\section{Screened zero-frequency attraction between low-permittivity surfaces}

Two flat half-spaces of relative permittivity $\varepsilon_s$ face each other across a liquid layer of thickness $D$ and relative permittivity $\varepsilon_w>\varepsilon_s$. The liquid contains a 1:1 electrolyte and exchanges ions and solvent with a reservoir that holds $n$ ions of each sign per volume. The following conventions and premises hold on the whole page.
\begin{itemize}
\item SI units are used, $e$ is the elementary charge, $\beta=1/(kT)$, and exponentials are written $\exp$.
\item The surfaces carry no fixed charge, the half-spaces contain no ions, and all media are nonmagnetic.
\item $W(D)$ is the zero-frequency part of the van der Waals free energy per area, set to zero at $D\to\infty$. A negative $W$ that rises with $D$ means attraction. Terms of nonzero Matsubara frequency are not part of $W$.
\item Ions are treated in the Debye--H\"uckel approximation, which keeps terms up to second order in the potential.
\end{itemize}
The seven problems lead from the ions to a closed series for $W$ and then to a number.

\subsection{Problem 1: From ions to a Gaussian field}

Show that $W$ follows from $-kT\ln Z$ per area, where
\begin{equation}
Z=\int\mathcal D\psi\,\exp\Big\{-\frac{\beta}{2}\int\varepsilon_0\varepsilon(z)\big[|\nabla\psi|^2+\kappa^2(z)\psi^2\big]d^3r\Big\},
\label{eq:Z}
\end{equation}
and find $\kappa$ in the liquid.

\textbf{Solution.} The Coulomb energy of a charge density $\rho$ is $\frac12\int\!\!\int\rho G\rho$, where $G$ is the inverse of $-\nabla\cdot\varepsilon_0\varepsilon\nabla$. A Gaussian field with covariance $G/\beta$ reproduces its Boltzmann factor:
\begin{equation}
\exp\Big(-\frac{\beta}{2}\int\!\!\int\rho G\rho\Big)=\frac{1}{Z_0}\int\mathcal D\psi\,\exp\Big(-\frac{\beta}{2}\int\varepsilon_0\varepsilon|\nabla\psi|^2-i\beta\int\rho\psi\Big).
\end{equation}
Here $Z_0$ is the same integral with $\rho=0$. Each ion now couples to $\psi$ alone, so the sum over all numbers and positions of ions with fugacity $\lambda$ gives
\begin{equation}
\exp\Big(2\lambda\int\cos(\beta e\psi)\,d^3r\Big)\approx\exp\Big(\int\big[2\lambda-\lambda\beta^2e^2\psi^2\big]d^3r\Big).
\end{equation}
The self-energy of a point ion in bulk liquid is a constant factor and is absorbed in $\lambda$. At leading order the reservoir density of each species is $\lambda$, so $\lambda=n$. Comparing the quadratic term with \eqref{eq:Z} gives
\begin{equation}
\kappa^2=\frac{2ne^2}{\varepsilon_0\varepsilon_wkT}
\label{eq:kappa}
\end{equation}
in the liquid, and $\kappa=0$ in the half-spaces.

The ions thus contribute $-kT\ln(Z/Z_0)$, apart from the constant $2\lambda$ per volume. In Lifshitz theory the static polarization fluctuations of the ion-free media contribute $-kT\ln Z_0$, apart from terms constant or linear in $D$. The two contributions add up to $-kT\ln Z$.

A term linear in $D$ is a free energy per volume of liquid. The reservoir loses the volume of liquid that the gap gains, so such terms cancel. Constant terms drop out because $W(\infty)=0$.

\subsection{Problem 2: One mode in the gap}

Expand $\psi$ in real, normalized lateral waves $\cos(\mathbf q\cdot\mathbf r)$ and $\sin(\mathbf q\cdot\mathbf r)$. Find the integral over one amplitude $u(z)$ in the gap when the end values $u(0)=x_1$ and $u(D)=x_2$ are held fixed.

\textbf{Solution.} With $c_w=\beta\varepsilon_0\varepsilon_w$ and $p=\sqrt{q^2+\kappa^2}$, the weight of one amplitude is
\begin{equation}
\exp\Big\{-\frac{c_w}{2}\int_0^D\big[u'^2+p^2u^2\big]dz\Big\}.
\end{equation}
Split $u$ into the solution of $u''=p^2u$ with the required end values and a remainder that vanishes at both ends. The cross term between them vanishes after an integration by parts. The solution is
\begin{equation}
u(z)=\frac{x_1\sinh p(D-z)+x_2\sinh pz}{\sinh pD},
\end{equation}
and its exponent follows from the boundary term $\frac{c_w}{2}[uu']_0^D$. The remainder gives a factor $N(D)$ that is independent of $x_1$ and $x_2$:
\begin{equation}
K_D(x_1,x_2)=N(D)\exp\Big\{-\frac{c_wp}{2}\Big[(x_1^2+x_2^2)\coth pD-\frac{2x_1x_2}{\sinh pD}\Big]\Big\}.
\label{eq:K}
\end{equation}
The factor $N$ follows from cutting a layer of thickness $d_1+d_2$ in two and integrating over the value at the cut. For vanishing outer end values this reads
\begin{equation}
N(d_1+d_2)=N(d_1)N(d_2)\sqrt{\frac{2\pi}{c_wp\,(\coth pd_1+\coth pd_2)}}.
\end{equation}
Since $\coth pd_1+\coth pd_2=\sinh p(d_1+d_2)/(\sinh pd_1\sinh pd_2)$, the continuous positive solutions are
\begin{equation}
N(D)=\sqrt{\frac{c_wp}{2\pi\sinh pD}}\;\exp(\gamma D),
\end{equation}
with $\gamma$ independent of $D$. The last factor adds a term linear in $D$ to the free energy, and such terms cancel by Problem 1.

\subsection{Problem 3: Closing the gap with the half-spaces}

Attach the half-spaces and find the free energy $w_q(D)$ of one mode.

\textbf{Solution.} In a half-space $\kappa=0$, so $p$ is replaced by $q$ and $c_w$ by $c_s=\beta\varepsilon_0\varepsilon_s$. For a layer of infinite thickness $\coth\to1$ and $1/\sinh\to0$ in \eqref{eq:K}. Each half-space therefore contributes $\exp(-c_sqx_i^2/2)$ times a factor independent of $D$.

Write $a=c_wp$ and $b=c_sq$. The integral over $x_1$ and $x_2$ is Gaussian with the matrix
\begin{equation}
M=\begin{pmatrix}a\coth pD+b&-a/\sinh pD\\-a/\sinh pD&a\coth pD+b\end{pmatrix}.
\end{equation}
It yields a factor proportional to $(\det M)^{-1/2}$. Together with $N(D)$, the free energy of the mode is $\frac{kT}{2}\ln(\sinh pD\,\det M)$ plus terms constant or linear in $D$. Using $\coth^2-1/\sinh^2=1$,
\begin{align}
\sinh pD\,\det M&=(a^2+b^2)\sinh pD+2ab\cosh pD\nonumber\\
&=\tfrac12\exp(pD)\big[(a+b)^2-(a-b)^2\exp(-2pD)\big].
\end{align}
The logarithm of the prefactor $\exp(pD)$ is linear in $D$, and that of $(a+b)^2/2$ is constant. What remains is
\begin{equation}
w_q(D)=\frac{kT}{2}\ln\big[1-\Delta^2\exp(-2pD)\big],\qquad
\Delta=\frac{\varepsilon_wp-\varepsilon_sq}{\varepsilon_wp+\varepsilon_sq}.
\label{eq:mode}
\end{equation}

\subsection{Problem 4: Summing modes at low permittivity}

Sum \eqref{eq:mode} over all lateral waves and take the limit $\varepsilon_s/\varepsilon_w\to0$ at fixed $\kappa>0$. Bound the result for a finite ratio.

\textbf{Solution.} There is one real mode per wavevector, and an area $\mathcal A$ holds $\mathcal A\,d^2q/(2\pi)^2$ wavevectors. With $d^2q=2\pi q\,dq$,
\begin{equation}
W(D)=\frac{kT}{4\pi}\int_0^\infty q\ln\big[1-\Delta^2\exp(-2pD)\big]dq.
\label{eq:full}
\end{equation}
Because $0\le q/p\le1$, the factor $\Delta$ obeys
\begin{equation}
\Delta_0\le\Delta\le1,\qquad\Delta_0=\frac{\varepsilon_w-\varepsilon_s}{\varepsilon_w+\varepsilon_s}.
\label{eq:bound}
\end{equation}
The magnitude of the integrand grows with $\Delta$. Replacing $\Delta$ by $\Delta_0$ thus gives a lower bound on $|W|$, and replacing it by 1 gives an upper bound.

In the limit $\Delta_0\to1$, and the integrand stays below its integrable value at $\Delta=1$. The limit may therefore be taken under the integral. Since $p^2=q^2+\kappa^2$ implies $q\,dq=p\,dp$,
\begin{equation}
W(D)=\frac{kT}{4\pi}\int_\kappa^\infty p\ln\big[1-\exp(-2pD)\big]dp.
\label{eq:pint}
\end{equation}
Screening appears as the lower limit $\kappa$: it removes the part of the integral between $0$ and $\kappa$.

\subsection{Problem 5: The series}

Evaluate \eqref{eq:pint} as a series, and check the limit without ions.

\textbf{Solution.} Insert $\ln(1-y)=-\sum_{n\ge1}y^n/n$, where $n$ is now a summation index. All terms have the same sign, so sum and integral may be exchanged. Each term needs
\begin{equation}
\int_\kappa^\infty p\exp(-2npD)\,dp=\frac{1+2n\kappa D}{4n^2D^2}\exp(-2n\kappa D).
\end{equation}
The result is
\begin{equation}
W(D)=-\frac{kT}{16\pi D^2}\sum_{n=1}^\infty\frac{1+2n\kappa D}{n^3}\exp(-2n\kappa D).
\label{eq:result}
\end{equation}
With $x=2\kappa D$ the sum is a function of $x$ alone,
\begin{equation}
S(x)=\sum_{n=1}^\infty\frac{1+nx}{n^3}\exp(-nx)=\mathrm{Li}_3(\exp(-x))+x\,\mathrm{Li}_2(\exp(-x)),
\end{equation}
where $\mathrm{Li}_s(y)=\sum_{n\ge1}y^n/n^s$. For $\kappa\to0$ it tends to $S(0)=\zeta(3)$, so $W\to-kT\zeta(3)/(16\pi D^2)$.

\subsection{Problem 6: Weak screening, strong screening and pressure}

Find how $S$ behaves at small and large $x$, locate the point where screening halves the energy, and derive the pressure $P=-dW/dD$.

\textbf{Solution.} Differentiating term by term gives
\begin{equation}
S'(x)=-x\sum_{n=1}^\infty\frac{\exp(-nx)}{n}=x\ln[1-\exp(-x)]<0.
\end{equation}
$S$ therefore falls steadily from $\zeta(3)$. For the small-$x$ form, note that $\exp(-t/2)<[1-\exp(-t)]/t<1$ for $t>0$. Hence $\ln[1-\exp(-t)]$ lies between $\ln t-t/2$ and $\ln t$, and integration from 0 to $x$ gives
\begin{equation}
\frac{x^2}{4}(1-2\ln x)<\zeta(3)-S(x)<\frac{x^2}{4}(1-2\ln x)+\frac{x^3}{6}.
\label{eq:small}
\end{equation}
For large $x$, use $1+nx\le n(1+x)$ in the terms with $n\ge2$:
\begin{equation}
0<S(x)-(1+x)\exp(-x)<[\zeta(2)-1](1+x)\exp(-2x).
\end{equation}
The first term then dominates, and $W$ decays as $\exp(-2\kappa D)$ times a factor algebraic in $D$. The exponent contains twice the thickness because the fluctuation crosses the gap and returns, as the factor $\exp(-2pD)$ in \eqref{eq:mode} shows.

The equation $S(x_h)=\zeta(3)/2$ has one root because $S$ is monotonic. It lies at $x_h=$ 1.46, that is, at a gap of 0.729 Debye lengths.

The first term of the series starts below the full sum $S(x)$ and merges with it as $x$ grows. Both are plotted against $x=2\kappa D$ in the low-permittivity limit, where $S$ depends on no other parameter. The marked lines meet on the curve of the full sum at $x_h$, where screening has halved the energy.

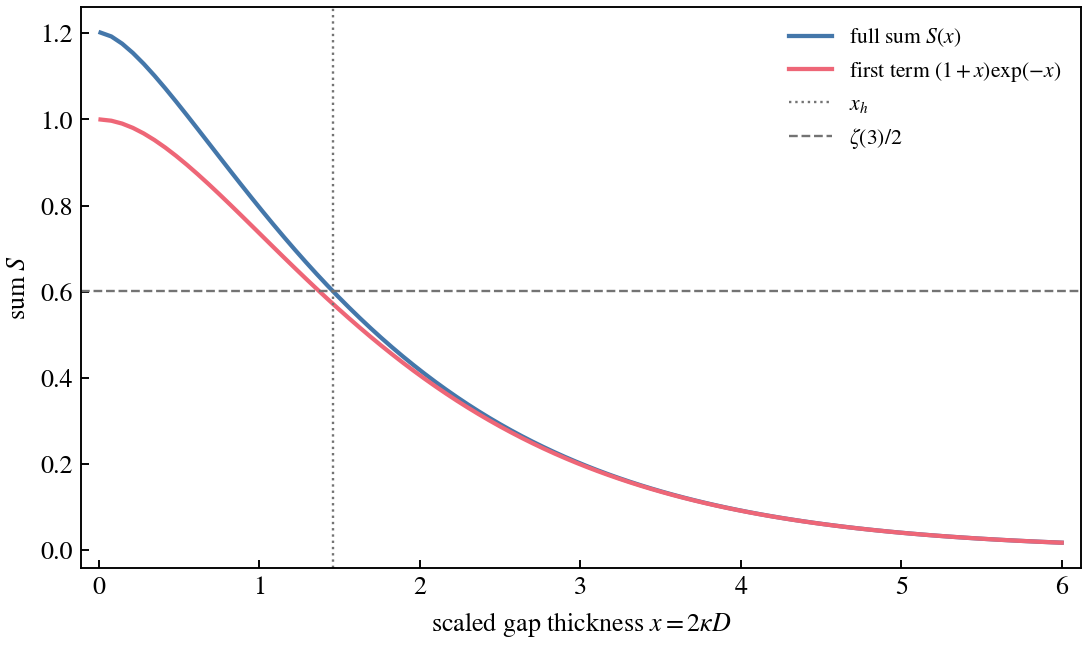

Differentiating \eqref{eq:pint} with respect to $D$ and expanding as in Problem 5 gives
\begin{align}
P&=-\frac{kT}{2\pi}\int_\kappa^\infty\frac{p^2\,dp}{\exp(2pD)-1}\nonumber\\
&=-\frac{kT}{8\pi D^3}\sum_{n=1}^\infty\frac{1+nx+n^2x^2/2}{n^3}\exp(-nx).
\label{eq:P}
\end{align}
The negative sign means that the surfaces are pulled together.

\subsection{Problem 7: PTFE surfaces in ultrapure water}

Model two PTFE surfaces 20 nm apart in ultrapure water at pH 7 and 298 K. The model has an assumed relative permittivity of 80 for the water and an assumed value of 2 for the polymer. Its only ions are hydronium and hydroxide, with activity coefficients set to one. Find the Debye length, the energy and the pressure. Compare the effect of screening with that of the finite polymer permittivity, and find the salt level that would halve the energy.

\textbf{Solution.} \emph{Screening length.} With the standard concentration $c^\circ=$ 1000 mol/m$^3$, the hydronium concentration is $c=c^\circ10^{-\mathrm{pH}}=$ 1.00 × 10⁻⁴ mol/m$^3$. Electroneutrality gives hydroxide the same value, so $n=N_Ac$ in \eqref{eq:kappa}. The Debye length is $1/\kappa=$ 971 nm, and $x=2\kappa D=$ 0.0412.

\emph{Energy and pressure.} In the low-permittivity limit, \eqref{eq:result} and \eqref{eq:P} give the following values.

\begin{tabular}{ll}
Quantity & Model value\\
\hline
$W$ without ions & −0.2460 $\mu$J/m$^2$\\
$W$ with ions & −0.2453 $\mu$J/m$^2$\\
Reduction of $|W|$ by screening & 0.261 \%\\
$P$ with ions & −24.6 Pa
\end{tabular}

The gap is much thinner than the Debye length, and \eqref{eq:small} shows why the reduction is then small: it is of order $x^2\ln(1/x)$.

\emph{Finite permittivity.} Put $s=2qD$ in \eqref{eq:full}. The sum $S(x)$ is then replaced by
\begin{equation}
S_\varepsilon=-\int_0^\infty s\ln\big[1-\Delta^2\exp(-\sqrt{s^2+x^2})\big]ds,\quad
\Delta=\frac{\varepsilon_w\sqrt{s^2+x^2}-\varepsilon_ss}{\varepsilon_w\sqrt{s^2+x^2}+\varepsilon_ss}.
\end{equation}
For the assumed permittivities $S_\varepsilon=$ 1.06, against $S=$ 1.20 in the limit. The lower bound from \eqref{eq:bound} is 1.05. The energy becomes −0.216 $\mu$J/m$^2$, which is 11.9 \% smaller in magnitude than the limiting value. In this model the finite polymer permittivity thus lowers the attraction by more than the ions of the water do.

\emph{Halving the energy.} In the low-permittivity limit this requires $\kappa=x_h/(2D)$. Solving \eqref{eq:kappa} for the concentration gives
\begin{equation}
c_h=\frac{\varepsilon_0\varepsilon_wkT}{2N_Ae^2}\Big(\frac{x_h}{2D}\Big)^2.
\end{equation}
For the model this is 0.125 mol/m$^3$ of a 1:1 electrolyte, or 1250 times the ion concentration of the water at pH 7.